\section{Coordination scaling of the bond order and the criterion for dimers versus close packing}
\label{app:coord}

In the second-moment limit of an orthogonal tight-binding model the bond order falls as $z^{-1/2}$ with the coordination number $z$. If the pair repulsion is proportional to the power $\lambda$ of the hopping integral, the binding energy at equilibrium is a power of $z$ whose exponent changes sign at $\lambda=2$. Both results follow from premises P1--P4 below. Two further premises, P5 and P6, give the bond lengths and connect $\lambda$ with the elastic constants of the close-packed crystal.

\subsection{Premises and conventions}

\begin{description}
\item[P1 (structures).] The system consists of $N$ identical atoms at rest. Each atom has $z$ nearest neighbours at the distance $R$, which is the shortest interatomic distance. All atoms are equivalent by symmetry, and so are all nearest-neighbour bonds. The structures compared are the dimer ($z=1$), the straight chain ($z=2$), the flat triangular monolayer ($z=6$) and the face-centred cubic (fcc) crystal ($z=12$). The extended structures have periodic boundary conditions with $N\to\infty$. Each structure keeps its shape and relaxes through $R$.

\item[P2 (electrons).] Each atom $i$ carries one real $s$ orbital $|i\rangle$, and these orbitals are orthonormal. The Hamiltonian has the elements
\begin{equation}
H_{ij}=\begin{cases}-h(R) & \text{if $i$ and $j$ are nearest neighbours},\\ 0 & \text{otherwise, including } i=j .\end{cases}
\label{eq:cs-H}
\end{equation}
The magnitude $h$ of the hopping integral is positive and smooth, has $dh/dR<0$, and tends to zero as $R\to\infty$. The function $h(R)$ is the same in all structures, and its range contains the equilibrium values found below. The electrons are independent, spin degenerate and at zero temperature. Their number per atom, $\nu$, is the same in all structures, with $0<\nu<2$.

\item[P3 (repulsion).] Each nearest-neighbour bond adds the repulsive energy
\begin{equation}
\phi(R)=A\,h(R)^{\lambda},\qquad A>0,\quad \lambda>1,
\label{eq:cs-phi}
\end{equation}
with the same $A$ and $\lambda$ in all structures.

\item[P4 (second-moment limit).] The density of states of each structure is replaced by one common shape, stretched along the energy axis so that it has the second moment of that structure. Equation~\eqref{eq:cs-shape} expresses this premise as a formula.
\end{description}

The energies $U$ are counted per atom. The on-site energy in Eq.~\eqref{eq:cs-H} is zero, so separated atoms have $U=0$. The binding energy $E_z$ is the value of $-U$ at the equilibrium bond length $R_z$, and the structure with the larger $E_z$ is the more stable one. A structure has $Nz/2$ bonds, so that
\begin{equation}
U=U_{\mathrm{rep}}+U_{\mathrm{bond}},\qquad U_{\mathrm{rep}}=\frac{zA}{2}\,h^{\lambda},
\label{eq:cs-U}
\end{equation}
where $U_{\mathrm{bond}}$ is the sum of the occupied one-electron energies divided by $N$.

\subsection{Bond energy and bond order}

Let $\varepsilon_k$ be the eigenvalues of the real symmetric matrix $H$, and $\psi_{ki}$ the components of its real orthonormal eigenvectors. The occupation $f_k$ per spin is 1 below the Fermi energy and 0 above it. States at the Fermi energy share a common occupation between 0 and 1, chosen so that $2\sum_k f_k=N\nu$. The density matrix, summed over spin, is
\begin{equation}
\rho_{ij}=2\sum_k f_k\,\psi_{ki}\psi_{kj}.
\label{eq:cs-rho}
\end{equation}
Since $f_k$ is a function of $\varepsilon_k$, the matrix $\rho$ is a function of $H$ and is unchanged by any permutation of the atoms that leaves $H$ unchanged. By P1 its diagonal elements are therefore equal, and its trace $N\nu$ gives $\rho_{ii}=\nu$. For the same reason $\rho_{ij}$ has one value on all nearest-neighbour bonds. This value is the bond order $\Theta$.

The bonding and antibonding orbitals of a bond, $|\pm\rangle=(|i\rangle\pm|j\rangle)/\sqrt2$, hold $N_\pm=\langle\pm|\rho|\pm\rangle=\nu\pm\Theta$ electrons. Hence
\begin{equation}
\Theta=\tfrac12\,(N_+-N_-).
\label{eq:cs-theta}
\end{equation}
In a dimer with $\nu=1$ both electrons occupy the bonding level at $-h$, and $\Theta=1$.

Inserting $\varepsilon_k=\sum_{ij}\psi_{ki}H_{ij}\psi_{kj}$ in the sum of the occupied energies gives
\begin{equation}
U_{\mathrm{bond}}=\frac{2}{N}\sum_k f_k\varepsilon_k=\frac1N\sum_{ij}H_{ij}\rho_{ij}=-z\,h\,\Theta ,
\label{eq:cs-Ubond}
\end{equation}
because the double sum contains $Nz$ nonzero terms, each equal to $-h\Theta$.

The Pauli principle limits the bond order. From $f_k^2\le f_k$ and the orthonormality of the eigenvectors,
\begin{equation}
\sum_j\rho_{ij}^2=(\rho^2)_{ii}=4\sum_k f_k^2\,\psi_{ki}^2\le 2\rho_{ii}=2\nu .
\label{eq:cs-sumrule}
\end{equation}
The sum on the left contains the on-site term $\nu^2$, the $z$ neighbour terms $\Theta^2$, and further terms that are not negative. Thus $\nu^2+z\Theta^2\le2\nu$, or
\begin{equation}
\Theta\le\sqrt{\frac{\nu(2-\nu)}{z}} .
\label{eq:cs-bound}
\end{equation}
This bound follows from P1 and P2 and does not use P4.

\subsection{The second-moment limit}

The density of states per atom and per spin, and its moments, are
\begin{equation}
n(\varepsilon)=\frac1N\sum_k\delta(\varepsilon-\varepsilon_k),\qquad
\mu_p=\int\varepsilon^p\,n(\varepsilon)\,d\varepsilon=\frac1N\operatorname{Tr}H^p .
\label{eq:cs-moments}
\end{equation}
The trace can be taken in the basis of atomic orbitals. This gives $\mu_0=1$ and, since the diagonal of $H$ vanishes, $\mu_1=0$. The diagonal element of $H^2$ collects the paths that hop to a neighbour and back. There are $z$ such paths, each of weight $h^2$, so
\begin{equation}
\mu_2=\frac1N\sum_{ij}H_{ij}H_{ji}=z\,h^2 .
\label{eq:cs-mu2}
\end{equation}
The root-mean-square width of the spectrum is therefore $\sqrt z\,h$.

Measuring energies in units of this width defines a reduced density $g$,
\begin{equation}
n(\varepsilon)=\frac{1}{\sqrt{\mu_2}}\;g(x),\qquad x=\frac{\varepsilon}{\sqrt{\mu_2}},
\label{eq:cs-shape}
\end{equation}
which has unit norm, zero mean and unit variance. The matrix $H$ is $h$ times a matrix that does not depend on $R$, so $g$ does not depend on $R$ either. Premise P4 states that one and the same $g$ is used for all structures.

The reduced Fermi energy $x_F$ is fixed by the electron count, and the energy of the occupied states defines a shape factor $c$:
\begin{equation}
\nu=2\int_{-\infty}^{x_F}g(x)\,dx,\qquad c=-2\int_{-\infty}^{x_F}x\,g(x)\,dx .
\label{eq:cs-c}
\end{equation}
A delta peak at $x_F$ enters both integrals with its fractional occupation. The occupied states form the lowest part of a distribution with zero mean and nonzero width. Their mean energy is therefore negative, and $c>0$. Equation~\eqref{eq:cs-c} contains neither $z$ nor $h$, so under P4 the factor $c$ is the same for all structures with the same $\nu$.

Substituting $\varepsilon=\sqrt{\mu_2}\,x$ in the energy integral, with the Fermi energy $\varepsilon_F=\sqrt{\mu_2}\,x_F$, gives
\begin{equation}
U_{\mathrm{bond}}=2\int_{-\infty}^{\varepsilon_F}\varepsilon\,n(\varepsilon)\,d\varepsilon=-c\sqrt{\mu_2}=-c\,\sqrt z\;h .
\label{eq:cs-sqrtz}
\end{equation}
Comparison with Eq.~\eqref{eq:cs-Ubond} yields the coordination scaling of the bond order,
\begin{equation}
\Theta=\frac{c}{\sqrt z}.
\label{eq:cs-scaling}
\end{equation}
The number of bonds per atom grows as $z$ while the order of each bond falls as $z^{-1/2}$, and at fixed $h$ their product grows as $\sqrt z$.

The choice of the common shape affects the prefactor and leaves the power of $z$ unchanged. For a rectangular band, $g=1/(2\sqrt3)$ on $|x|\le\sqrt3$, Eq.~\eqref{eq:cs-c} gives $x_F=\sqrt3\,(\nu-1)$ and
\begin{equation}
c=\frac{3-x_F^2}{2\sqrt3}=\frac{\sqrt3}{2}\,\nu(2-\nu).
\label{eq:cs-rect}
\end{equation}
For the shape of the dimer spectrum, two peaks of weight $1/2$ at $x=\pm1$, it gives $c=\min(\nu,2-\nu)$.

\subsection{Equilibrium binding energy}

Equations~\eqref{eq:cs-U} and \eqref{eq:cs-sqrtz} combine to
\begin{equation}
U=\frac{zA}{2}\,h^{\lambda}-c\,\sqrt z\;h .
\label{eq:cs-Uh}
\end{equation}
The bond length enters through $h$, and $h(R)$ is strictly monotonic. Minimising over $R$ is thus equivalent to minimising over $h$, whatever the form of $h(R)$. The derivatives are
\begin{equation}
\frac{dU}{dh}=\frac{\lambda zA}{2}\,h^{\lambda-1}-c\sqrt z,\qquad
\frac{d^2U}{dh^2}=\frac{\lambda(\lambda-1)zA}{2}\,h^{\lambda-2}.
\label{eq:cs-derivs}
\end{equation}
For $\lambda>1$ the first derivative is negative at small $h$ and positive at large $h$, and the second derivative is positive. There is then a single stationary point, and it is the global minimum. For $0<\lambda<1$ the stationary point would be a maximum, and for $\lambda=1$ the energy would be linear in $h$; this is the reason for the condition $\lambda>1$ in P3. The minimum lies at
\begin{equation}
h_z=\left(\frac{2c}{\lambda A\sqrt z}\right)^{1/(\lambda-1)}=h_1\,z^{-1/[2(\lambda-1)]} .
\label{eq:cs-hz}
\end{equation}

Let $W_z=c\sqrt z\,h_z$ be the magnitude of the bond energy at the minimum. Multiplying the condition $dU/dh=0$ by $h_z$ gives $\lambda U_{\mathrm{rep}}=W_z$. The repulsion therefore cancels the fraction $1/\lambda$ of the bond energy in each structure:
\begin{equation}
U_{\mathrm{rep}}=\frac{W_z}{\lambda},\qquad E_z=\frac{\lambda-1}{\lambda}\,W_z .
\label{eq:cs-virial}
\end{equation}
Inserting Eq.~\eqref{eq:cs-hz} in $W_z$, and collecting the powers of $c$ and $z$, gives
\begin{equation}
E_z=\frac{\lambda-1}{\lambda}\left(\frac{2}{\lambda A}\right)^{1/(\lambda-1)}c^{\lambda/(\lambda-1)}\;z^{\gamma},
\label{eq:cs-Ez}
\end{equation}
with the exponent
\begin{equation}
\gamma=\frac12-\frac{1}{2(\lambda-1)}=\frac{\lambda-2}{2(\lambda-1)} .
\label{eq:cs-gamma}
\end{equation}
The term $1/2$ comes from the growth of the band width with $z$ at fixed $h$. The second term comes from the decrease of $h_z$ as the bonds relax. Under P4 the factors in front of $z^\gamma$ are common to all structures, so that
\begin{equation}
\frac{E_z}{E_1}=z^{(\lambda-2)/[2(\lambda-1)]} .
\label{eq:cs-main}
\end{equation}
This ratio is independent of $A$, of $\nu$, of the common shape $g$ and of the function $h(R)$.

\subsection{Dimers versus close packing}

The denominator of $\gamma$ is positive, so $\gamma$ has the sign of $\lambda-2$. Under P1--P4 there are three cases.
\begin{itemize}
\item For $\lambda>2$ the binding energy increases with $z$. At most twelve equal spheres can touch a further one of the same size without overlapping (the kissing number in three dimensions), so $z\le12$. Close packing is the most stable arrangement.
\item For $1<\lambda<2$ the binding energy decreases with $z$. The smallest coordination, $z=1$, is the most stable, and $N$ atoms have their lowest energy as $N/2$ separate dimers.
\item For $\lambda=2$ all structures have the same binding energy, $\tfrac{1}{2}c^2/A$. In this case Eq.~\eqref{eq:cs-Uh} reads $U=A\mu_2/2-c\sqrt{\mu_2}$, and each structure reaches the same optimal $\mu_2$ by adjusting its bond length.
\end{itemize}

The same threshold appears when the structures are compared at equal repulsive energy. Holding $zh^\lambda$ fixed requires $h\propto z^{-1/\lambda}$, and the bond energy then varies as
\begin{equation}
-U_{\mathrm{bond}}\propto z^{1/2-1/\lambda}.
\label{eq:cs-equalrep}
\end{equation}
For $\lambda>2$ the reduction of $h$ needed to accommodate more neighbours is outweighed by the factor $\sqrt z$, and for $\lambda<2$ it outweighs that factor.

The binding energy per bond is $2E_z/z$, which is proportional to $z^{\gamma-1}=z^{-\lambda/[2(\lambda-1)]}$. It decreases with $z$ for every $\lambda>1$. Where close packing is favoured, it is therefore favoured through the number of its bonds, each of which is weaker than the bond of the dimer.

A single crossing at $\lambda=2$ reverses the order of all four structures in the figure, which shows $E_z/E_1$ from Eq.~\eqref{eq:cs-main} against $\lambda$ and holds for any $A$ and $\nu$. To the left of the crossing the dimer is the most stable structure, and to the right the fcc crystal is. The vertical line marks the value $\lambda=2.48$ of the model of gold calibrated below, for which $E_{12}/E_1=1.50$.

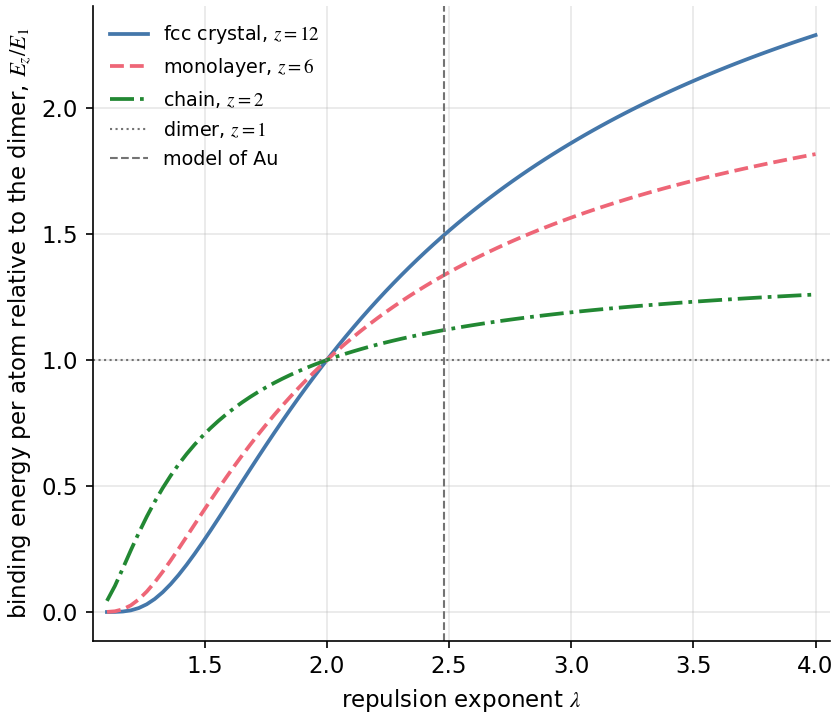

\subsection{Dependence of the criterion on the common shape}

If P4 is dropped, each structure has its own reduced density and its own shape factor $c_z$. This factor is still independent of $R$, so Eq.~\eqref{eq:cs-Ez} holds for each structure with $c$ replaced by $c_z$. Take $\nu=1$. The dimer then has $c_1=1$, and Eqs.~\eqref{eq:cs-bound} and \eqref{eq:cs-scaling} give $c_z\le1$. The logarithm of the energy ratio obeys
\begin{equation}
2(\lambda-1)\ln\frac{E_z}{E_1}=2\lambda\ln c_z+(\lambda-2)\ln z=\lambda\ln\!\left(zc_z^2\right)-2\ln z .
\label{eq:cs-logratio}
\end{equation}
For $z>1$ and $1<\lambda<2$ the middle expression is negative. At half filling the preference for dimers in this range thus follows from P1--P3 without P4. The last expression shows that a structure with $zc_z^2>1$ is more stable than the dimer when $\lambda$ exceeds
\begin{equation}
\lambda_z^{*}=\frac{2\ln z}{\ln\left(zc_z^2\right)}\ge2 .
\label{eq:cs-lamstar}
\end{equation}

The chain, for example, has Bloch states of energy $-2h\cos\kappa$, where $\kappa$ is the phase advance per bond. At $\nu=1$ the states with $|\kappa|<\pi/2$ are occupied, and
\begin{equation}
\Theta=2\int_{-\pi/2}^{\pi/2}\frac{d\kappa}{2\pi}\cos\kappa=\frac2\pi,\qquad c_2=\sqrt2\,\Theta=\frac{2\sqrt2}{\pi}.
\label{eq:cs-chain}
\end{equation}
Thus $c_2=0.900$ and $\lambda_2^{*}=\ln2/\ln(4/\pi)=2.87$. The coincidence of all thresholds at $\lambda=2$ is a consequence of P4, which is in force again from here on.

\subsection{Bond lengths}

By Eq.~\eqref{eq:cs-hz}, $h_z$ decreases with $z$ for every $\lambda>1$. Since $h$ decreases with $R$, the equilibrium bond length increases with coordination on both sides of the threshold. Its value requires the form of $h(R)$.
\begin{description}
\item[P5 (distance dependence).] The hopping integral decays exponentially, $h(R)=h_0e^{-qR}$, with constants $h_0>0$ and $q>0$.
\end{description}
Then $h_z/h_1=e^{-q(R_z-R_1)}$, and the logarithm of Eq.~\eqref{eq:cs-hz} gives
\begin{equation}
R_z=R_1+\ell\ln z,\qquad \ell=\frac{1}{2q(\lambda-1)} .
\label{eq:cs-Rz}
\end{equation}
Writing $\Theta_z$ for the bond order at coordination $z$, Eq.~\eqref{eq:cs-scaling} gives $\ln z=-2\ln(\Theta_z/\Theta_1)$, and hence a relation between bond length and bond order,
\begin{equation}
R_z=R_1-2\ell\,\ln\frac{\Theta_z}{\Theta_1}.
\label{eq:cs-Rtheta}
\end{equation}
Each doubling of the coordination lengthens the bond by $\ell\ln2$. In particular $R_2-R_1=R_{12}-R_6$: the step from dimer to chain equals the step from monolayer to crystal for all values of the parameters.

\subsection{The exponent from the elastic constants}

The parameters $\lambda$ and $q$ also determine the response of the fcc crystal to strain, once the model is extended to bonds of unequal length.
\begin{description}
\item[P6 (strained crystal).] Under a small homogeneous strain each atom keeps its twelve neighbours. The hopping integral and the repulsion of each bond are those of P2, P3 and P5 at the length of that bond, and P4 holds with the same $g$.
\end{description}
The atoms remain equivalent by translation. Let the bonds of one atom have the lengths $R_{12}+\delta_j$, with $j=1,\dots,12$, and let $\langle\cdots\rangle$ denote the average over these bonds. The path counting of Eq.~\eqref{eq:cs-mu2} now gives $\mu_2=12\,h_{12}^2\langle e^{-2q\delta}\rangle$. With $U_{\mathrm{bond}}=-c\sqrt{\mu_2}$ and Eq.~\eqref{eq:cs-virial}, the energy is
\begin{equation}
U=W_{12}\left[\frac1\lambda\left\langle e^{-\lambda q\delta}\right\rangle-\left\langle e^{-2q\delta}\right\rangle^{1/2}\right].
\label{eq:cs-Ustrain}
\end{equation}
To second order in the $\delta_j$ the two terms in the bracket are
\begin{align}
\frac1\lambda\left\langle e^{-\lambda q\delta}\right\rangle&=\frac1\lambda-q\langle\delta\rangle+\frac{\lambda q^2}{2}\langle\delta^2\rangle,\\
\left\langle e^{-2q\delta}\right\rangle^{1/2}&=1-q\langle\delta\rangle+q^2\langle\delta^2\rangle-\frac{q^2}{2}\langle\delta\rangle^2 .
\end{align}
The linear terms cancel in the difference, and the change of energy $\Delta U=U+E_{12}$ is
\begin{equation}
\Delta U=\frac{W_{12}\,q^2}{2}\Big[(\lambda-1)\langle\delta\rangle^2+(\lambda-2)\big(\langle\delta^2\rangle-\langle\delta\rangle^2\big)\Big].
\label{eq:cs-quadratic}
\end{equation}
A uniform change of the bond lengths costs an energy proportional to $\lambda-1$, and a spread of the bond lengths costs an energy proportional to $\lambda-2$.

Because Eq.~\eqref{eq:cs-quadratic} has no linear term, it suffices to know $\delta_j$ to first order in the symmetric strain tensor $e_{\alpha\beta}$. The cube axes are taken as coordinate axes, labelled 1, 2 and 3. The four bonds in the plane of axes 1 and 2 point along $(\pm1,\pm1,0)/\sqrt2$ and change by
\begin{equation}
\delta=R_{12}\left[\tfrac12(e_{11}+e_{22})\pm e_{12}\right],
\label{eq:cs-delta}
\end{equation}
each sign occurring twice. The other eight bonds follow by cyclic permutation of the axes. With the volume per atom $\Omega=R_{12}^3/\sqrt2$, the cubic elastic constants are defined by
\begin{equation}
\begin{split}
\frac{\Delta U}{\Omega}={}&\tfrac12C_{11}\left(e_{11}^2+e_{22}^2+e_{33}^2\right)+C_{12}\left(e_{11}e_{22}+e_{22}e_{33}+e_{33}e_{11}\right)\\
&+2C_{44}\left(e_{12}^2+e_{23}^2+e_{31}^2\right),
\end{split}
\label{eq:cs-elastic}
\end{equation}
and the bulk modulus is $B=(C_{11}+2C_{12})/3$. Three strains of amplitude $\eta$ determine the three constants.
\begin{itemize}
\item The dilation $e_{11}=e_{22}=e_{33}=\eta$ changes all bonds by $R_{12}\eta$, with no spread. Equation~\eqref{eq:cs-elastic} gives $\Delta U=9B\Omega\eta^2/2$.
\item The shear $e_{12}=e_{21}=\eta/2$ changes four bonds by $\pm R_{12}\eta/2$, so that $\langle\delta\rangle=0$ and $\langle\delta^2\rangle=R_{12}^2\eta^2/12$. Here $\Delta U=C_{44}\Omega\eta^2/2$.
\item The shear $e_{11}=-e_{22}=\eta$ changes eight bonds by $\pm R_{12}\eta/2$, so that $\langle\delta\rangle=0$ and $\langle\delta^2\rangle=R_{12}^2\eta^2/6$. Here $\Delta U=(C_{11}-C_{12})\Omega\eta^2$.
\end{itemize}
Equating each of these energies with Eq.~\eqref{eq:cs-quadratic} gives
\begin{equation}
B=\frac{(\lambda-1)\,W_{12}\,q^2R_{12}^2}{9\Omega},\qquad
C_{44}=C_{11}-C_{12}=\frac{(\lambda-2)\,W_{12}\,q^2R_{12}^2}{12\Omega}.
\label{eq:cs-moduli}
\end{equation}
Both shear constants have the sign of $\lambda-2$. For $\lambda>2$ the fcc crystal is stable against small homogeneous strains. For $1<\lambda<2$ it lies above the dimers in energy and is also unstable against shear.

The ratio of the two expressions is $C_{44}/B=3(\lambda-2)/[4(\lambda-1)]=3\gamma/2$. The exponent of the binding energy, and with it $\lambda$, is therefore fixed by a ratio of elastic constants:
\begin{equation}
\gamma=\frac{2C_{44}}{3B},\qquad \lambda=\frac{2-2\gamma}{1-2\gamma},
\label{eq:cs-fitlam}
\end{equation}
where the second relation is the inverse of Eq.~\eqref{eq:cs-gamma}. Substituting $(\lambda-1)W_{12}=\lambda E_{12}$ and the value of $\Omega$ in the bulk modulus gives the decay constant,
\begin{equation}
q=\left(\frac{9BR_{12}}{\sqrt2\,\lambda E_{12}}\right)^{1/2}.
\label{eq:cs-fitq}
\end{equation}

\subsection{Numerical illustration: a model of gold from dimer to bulk}

Gold is represented by the model P1--P6 with $\nu=1$. The compiled room-temperature elastic constants of fcc Au, as listed by Blaschke, are $C_{11}=192.44$~GPa, $C_{12}=162.98$~GPa and $C_{44}=42$~GPa. They give $B=172.8$~GPa. This $B$ and this $C_{44}$ are assigned to the static model crystal. The bulk bond length $R_{12}=2.9$~\AA{} and the bulk binding energy $E_{12}=4$~eV per atom are assumed parameters, so the lengths and energies below are those of the model.

Equation~\eqref{eq:cs-fitlam}, which contains neither of the assumed parameters, gives
\begin{equation}
\gamma=0.162,\qquad \lambda=2.48.
\end{equation}
The model thus lies on the close-packing side of the threshold. Equations~\eqref{eq:cs-fitq} and \eqref{eq:cs-Rz} give $q=1.42$~\AA$^{-1}$ and $\ell=0.239$~\AA. Referred to the crystal, the bond lengths and binding energies of the other structures are
\begin{equation}
R_z=R_{12}-\ell\ln\frac{12}{z},\qquad E_z=E_{12}\left(\frac{z}{12}\right)^{\gamma}.
\label{eq:cs-table}
\end{equation}
Table~\ref{tab:cs-au} lists them, together with the ratios of bond orders and hopping integrals from Eqs.~\eqref{eq:cs-scaling} and \eqref{eq:cs-hz}. The shape factor $c$ cancels from every entry.

\begin{table}[ht]
\centering
\caption{Second-moment model of Au. The bulk bond length and the bulk binding energy are assumed; binding energies are per atom.}
\label{tab:cs-au}
\begin{tabular}{lccccc}
\hline
Structure & $z$ & $\Theta_z/\Theta_1$ & $h_z/h_{12}$ & $R_z$ (\AA) & $E_z$ (eV)\\
\hline
Dimer & 1 & 1 & 2.32 & 2.31 & 2.67\\
Chain & 2 & 0.707 & 1.83 & 2.47 & 2.99\\
Monolayer & 6 & 0.408 & 1.26 & 2.73 & 3.58\\
Bulk (fcc) & 12 & 0.289 & 1 & 2.90 & 4.00\\
\hline
\end{tabular}
\end{table}

The model requires $C_{11}-C_{12}=C_{44}$, whereas the compiled values give $C_{11}-C_{12}=29.5$~GPa, which is smaller than $C_{44}$. The calibration therefore depends on which shear constant is matched. Using $C_{11}-C_{12}$ in place of $C_{44}$ in Eq.~\eqref{eq:cs-fitlam} gives $\lambda=2.29$ and a dimer bond length of 2.25~\AA. Both values of $\lambda$ lie on the close-packing side of the threshold, so both give the same order of the four structures. Both also lie below $\lambda_2^{*}$, so the position of the chain below the dimer in total energy rests on P4.

With the calibration of the table, the bonds of the monolayer, the chain and the dimer are shorter than the bulk bond by 5.7\%, 14.7\% and 20.4\%, and each doubling of the coordination adds 0.165~\AA{} to the bond length. The dimer has the shortest and strongest bond, with a binding energy of 5.35~eV per bond against 0.667~eV in the crystal. The crystal has twelve times as many bonds per atom, and its binding energy per atom exceeds that of the dimer by the factor $12^{\gamma}=1.50$.